# Turn-off limit of a depletion-mode channel

Dear colleague,

Your n layer conducts between source and drain without any gate-induced electrons, and the gate turns it off by depleting it. Depletion from the gate side stops growing once holes collect at the surface. I derive here the largest layer thickness that the gate can still turn off, and the current that remains in a thicker layer.

## Premises and conventions

1. The oxide interface is at $x=0$ and the metallurgical junction at $x=d$. The layer has uniform donor density $N_D$. The p substrate below it has uniform acceptor density $N_A$ and is thick enough to contain its depletion region. All dopants are ionised, both densities exceed the intrinsic density $n_i$, and Boltzmann statistics hold.
2. The channel is long, so that at each position $y$ between source and drain the potential obeys the one-dimensional Poisson equation in $x$.
3. $V$ denotes the channel-to-body voltage $V_{CB}(y)$, the difference between the electron quasi-Fermi potential in the channel and the Fermi potential of the neutral body. It rises from $V_{SB}\ge 0$ at the source to $V_{DB}>V_{SB}$ at the drain.
4. Depletion approximation: the charge density is $+qN_D$ in depleted n material, $-qN_A$ in depleted p material and zero in neutral material. Here $q$ is the positive elementary charge.
5. Surface holes can exchange with the body, through p regions beside the channel, and have had time to do so. Their quasi-Fermi potential is that of the body at every $y$.
6. Surface inversion is defined by a surface hole density $p_s=N_D$. Below this point the hole charge is set to zero. From this point on the surface potential is held fixed, and any further charge demanded by the gate is a hole sheet of zero thickness at $x=0$.

The silicon permittivity is $\varepsilon$, the thermal voltage is $\phi_t=k_BT/q$, and
$$\phi_n=\phi_t\ln\frac{N_D}{n_i},\qquad V_{bi}=\phi_t\ln\frac{N_AN_D}{n_i^2}.$$
Potentials $\phi$ are measured from the neutral body. "Turned off" means that no neutral conducting slice is left at the source end, so that the drift current defined below is zero.

## Step 1: potential of the neutral slice

Suppose that a neutral slice survives between the two depletion regions. In the neutral body the electron density is $n_i^2/N_A$ at $\phi=0$. In the channel the electron quasi-Fermi potential is shifted by $V$, so Boltzmann statistics give
$$n=\frac{n_i^2}{N_A}\exp\frac{\phi-V}{\phi_t}.$$
Neutrality of the slice requires $n=N_D$. Solving for the potential gives
$$\phi_{slice}=V_{bi}+V .$$

## Step 2: where inversion fixes the surface

The holes at the surface share the quasi-Fermi potential of the body, where their density is $N_A$ at $\phi=0$. Therefore
$$p_s=N_A\exp\left(-\frac{\phi_s}{\phi_t}\right).$$
Setting $p_s=N_D$ gives the surface potential at inversion,
$$\phi_s=\phi_t\ln\frac{N_A}{N_D}.$$
This value does not contain $V$: the surface is tied to the body, while the slice moves with the channel. The potential drop from slice to surface is
$$\psi_m=\phi_{slice}-\phi_s=\phi_t\ln\frac{N_AN_D}{n_i^2}+V-\phi_t\ln\frac{N_A}{N_D}=2\phi_n+V .$$

## Step 3: the gate-side depletion width

Let the gate deplete the layer from $x=0$ to $x=w$. The Poisson equation there is $\phi''=-qN_D/\varepsilon$. At the edge of the neutral slice the field vanishes, so $\phi'(w)=0$, and one integration gives
$$\phi'(x)=\frac{qN_D}{\varepsilon}(w-x).$$
Integrating from $0$ to $w$ gives the drop from slice to surface,
$$\psi=\frac{qN_Dw^2}{2\varepsilon}.$$
By premise 6 this drop cannot exceed $\psi_m$. The largest gate-side width is therefore
$$w_m(V)=\sqrt{\frac{2\varepsilon(2\phi_n+V)}{qN_D}} .$$

## Step 4: the junction-side depletion width

The substrate junction depletes a width $w_j$ of the n layer and a width $w_p$ of the substrate. The field vanishes at both outer edges, so by Gauss's law the two charges cancel:
$$N_Dw_j=N_Aw_p .$$
The field rises linearly from each edge to the junction. The total potential difference is $\phi_{slice}$ from Step 1:
$$V_{bi}+V=\frac{q}{2\varepsilon}\left(N_Dw_j^2+N_Aw_p^2\right)=\frac{qN_Dw_j^2}{2\varepsilon}\left(1+\frac{N_D}{N_A}\right).$$
Hence
$$w_j(V)=\sqrt{\frac{2\varepsilon N_A(V_{bi}+V)}{qN_D(N_A+N_D)}} .$$

## Step 5: the local limit

The neutral slice has thickness $t=d-w-w_j(V)$. Since $w\le w_m(V)$, the gate can remove the slice at this position if and only if
$$d\le D(V),\qquad D(V)=w_m(V)+w_j(V).$$

You can check this from the other side, by starting with a layer that is depleted throughout. Integrating the field from the neutral body up to the surface gives
$$\phi_s=\frac{qN_Aw_p^2}{2\varepsilon}+\frac{qN_Aw_pd}{\varepsilon}-\frac{qN_Dd^2}{2\varepsilon}.$$
Put $d=w_m+w_j$ and $N_Aw_p=N_Dw_j$. Because $2w_jd-d^2=w_j^2-w_m^2$, this becomes
$$\phi_s=\frac{qN_Dw_j^2}{2\varepsilon}\left(1+\frac{N_D}{N_A}\right)-\frac{qN_Dw_m^2}{2\varepsilon}=(V_{bi}+V)-(2\phi_n+V)=\phi_t\ln\frac{N_A}{N_D},$$
which is the inversion value of Step 2. At $d=D$ the slice therefore disappears exactly when the surface inverts.

## Step 6: how the gate voltage sets the width

We need to know which end of the channel decides the turn-off. Let $C_{ox}$ be the oxide capacitance per area, and let $V_{FB}$ be the gate-to-channel voltage at which the silicon surface field is zero. Any charge in the oxide is fixed and is included in $V_{FB}$. With a hole sheet charge $Q_p\ge0$ per area, the silicon on the gate side holds the charge $qN_Dw+Q_p$, and the gate holds the opposite change of charge. Adding the changes of potential across oxide and silicon gives
$$V_{GB}-V=V_{FB}-\frac{qN_Dw^2}{2\varepsilon}-\frac{qN_Dw+Q_p}{C_{ox}} .$$
Rearranged,
$$\frac{qN_Dw^2}{2\varepsilon}+\frac{qN_Dw}{C_{ox}}+\frac{Q_p}{C_{ox}}=V+V_{FB}-V_{GB}.$$

Take $V_{GB}\le V_{FB}+V_{SB}$, so that the right side is nowhere negative. Let $w_u$ be the solution with $Q_p=0$. If $w_u\le w_m$, then $w=w_u$. If $w_u>w_m$, the width stays at $w_m$ and $Q_p$ supplies the difference. Thus
$$w=\min(w_u,w_m).$$
At fixed $V_{GB}$ both $w_u$ and $w_m$ increase with $V$, and so does $w_j$. The slice thickness $t$ therefore decreases from source to drain. The source end is the last place to be pinched off.

The surface is inverted at a position with channel voltage $V$ when $V_{GB}\le V_I(V)$. Inserting $w=w_m$ and $Q_p=0$ in the balance gives
$$V_I(V)=V_{FB}-2\phi_n-\frac{qN_Dw_m(V)}{C_{ox}} .$$
This threshold becomes more negative towards the drain.

## Step 7: the drain current

Assume a constant electron mobility $\mu$, a channel width $W$ and a channel length $L$. In steady state, without generation or recombination, the electron current is the same at every $y$. Counted positive from drain to source, it is
$$I=W\mu qN_D\,t\,\frac{dV}{dy}.$$
The surface holes add no drain current, because by premise 5 their quasi-Fermi potential is constant along $y$. Integrating over the channel gives
$$I=\frac{W}{L}\mu qN_D\int_{V_{SB}}^{V_{DB}}\max(t,0)\,dV .$$
Where the formula for $t$ gives zero or less, no neutral slice exists, and its mobile charge is set to zero. If such a section exists near the drain, its length is neglected against $L$, as part of the long-channel premise.

**A layer that can be turned off.** Let $w_j(V_{SB})<d\le D(V_{SB})$. The source-end slice vanishes when $w$ reaches $w_0=d-w_j(V_{SB})$. This width is no larger than $w_m(V_{SB})$, so it is reached no later than inversion, at
$$V_{off}=V_{FB}+V_{SB}-\frac{qN_Dw_0^2}{2\varepsilon}-\frac{qN_Dw_0}{C_{ox}} .$$
At this gate voltage $t=0$ at the source and, by Step 6, $t<0$ in the formula everywhere else. The integral is zero. If instead $d\le w_j(V_{SB})$, the junction alone removes the slice.

**A layer that cannot be turned off.** Let $d>D(V_{SB})$. However negative the gate is, the source end keeps a slice of thickness at least $d-D(V_{SB})>0$. For $V_{GB}>V_{FB}+V_{SB}$ the gate does not deplete the source end at all, so turn-off is not found there either. Since $t$ is continuous in $V$, the integral is positive at every gate voltage.

The turn-off limit of the transistor is therefore
$$\boxed{\,d\le\sqrt{\frac{2\varepsilon(2\phi_n+V_{SB})}{qN_D}}+\sqrt{\frac{2\varepsilon N_A(V_{bi}+V_{SB})}{qN_D(N_A+N_D)}}\,}$$
The general condition in $V_{CB}$ has to be evaluated at the source.

## Step 8: the residual current

For $d>D(V_{SB})$, define
$$a=\sqrt{\frac{2\varepsilon}{qN_D}},\qquad r=\sqrt{\frac{N_A}{N_A+N_D}},$$
so that $D(V)=a\sqrt{2\phi_n+V}+ra\sqrt{V_{bi}+V}$. This function increases continuously and without bound, so there is one voltage $V^*>V_{SB}$ with $D(V^*)=d$.

To find it, set $s=d/a$, $u=2\phi_n+V^*$ and $\delta=2\phi_n-V_{bi}=\phi_t\ln(N_D/N_A)$. The condition is $s-\sqrt u=r\sqrt{u-\delta}$. Squaring gives
$$(1-r^2)u-2s\sqrt u+s^2+r^2\delta=0 .$$
The root of this quadratic in $\sqrt u$ with the plus sign is at least $s/(1-r^2)>s$, whereas the unsquared condition requires $\sqrt u\le s$. The minus sign remains:
$$V^*=\left[\frac{s-r\sqrt{s^2-(1-r^2)\delta}}{1-r^2}\right]^2-2\phi_n .$$

Let $V_m$ be the smaller of $V_{DB}$ and $V^*$. Once $V_{GB}\le V_I(V_m)$, the surface is inverted at all positions with $V_{SB}\le V\le V_m$, because $V_I$ decreases with $V$. There $w=w_m(V)$, whatever the gate voltage. If $V^*<V_{DB}$, the positions beyond $V^*$ contribute nothing, because $t$ is zero at $V^*$ and decreases with $V$. The current has become independent of the gate:
$$I_{res}=\frac{W}{L}\mu qN_D\int_{V_{SB}}^{V_m}\left[d-D(V)\right]dV .$$
With $\int\sqrt{c+V}\,dV=\tfrac23(c+V)^{3/2}$ this is
$$\begin{aligned}I_{res}=\frac{W}{L}\mu qN_D\Big\{&d(V_m-V_{SB})-\tfrac23a\left[(2\phi_n+V_m)^{3/2}-(2\phi_n+V_{SB})^{3/2}\right]\\&-\tfrac23ra\left[(V_{bi}+V_m)^{3/2}-(V_{bi}+V_{SB})^{3/2}\right]\Big\}.\end{aligned}$$

The voltage $V^*$ has a second use. Raising the source-to-body voltage to $V^*$ makes $D(V_{SB})=d$, so from there on the gate can turn the layer off.

## Numerical illustration

Take a silicon layer with $N_D$ = 10¹⁷ cm⁻³ on a substrate with $N_A$ = 10¹⁵ cm⁻³ at 300 K. The compiled static dielectric constant is 11.7 (300 K, listed by Ioffe Institute). I assume $n_i$ = 10¹⁰ cm⁻³, so the results below belong to this model layer. The source is at $V_{SB}$ = 0.2 V and the drain at $V_{DB}$ = 0.3 V.

The potentials are $\phi_n$ = 0.417 V and $V_{bi}$ = 0.714 V. At the source end they give

| Quantity | Value |
|---|---|
| gate-side width $w_m$ | 116 nm |
| junction-side width $w_j$ | 10.8 nm |
| largest thickness that can be turned off, $D$ | 126 nm |

The gate-side width is more than ten times the junction-side width, so in this model surface inversion sets most of the limit.

Now let the layer have an assumed thickness of 150 nm, which exceeds the limit. A slice of 23.6 nm survives at the source end under any negative gate voltage that inverts the surface there. For the current I assume $\mu$ = 700 cm²/(V s) and $W/L$ = 10. For the gate I assume an oxide of 10 nm with relative permittivity 3.9, and $V_{FB}$ = 0.1 V.

The pinch-off voltage is $V^*$ = 0.617 V. It lies above $V_{DB}$, so $V_m=V_{DB}$. The surface is inverted along the whole channel once $V_{GB}$ is at or below −1.30 V. From there on the drain current stays at
$I_{res}$ = 2.30 × 10⁻⁵ A, and a more negative gate does not reduce it. To turn this layer off with the gate, you would have to raise $V_{SB}$ to at least 0.617 V or make the layer no thicker than 126 nm at the present $V_{SB}$.

As the gate becomes more negative, the drain current of the 150 nm layer levels off at $I_{res}$, whereas that of a 120 nm layer, which is below the limit, falls to zero. Both curves show the current of Step 7 against $V_{GB}$ at $V_{SB}$ = 0.2 V and $V_{DB}$ = 0.3 V, with the doping, mobility, $W/L$, oxide and $V_{FB}$ given above. The vertical line marks $V_I(V_{DB})$, at and below which the surface is inverted along the whole channel.

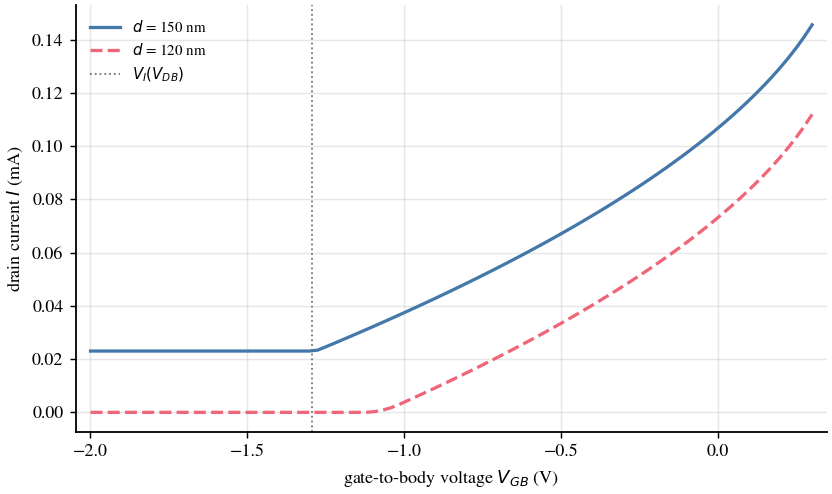

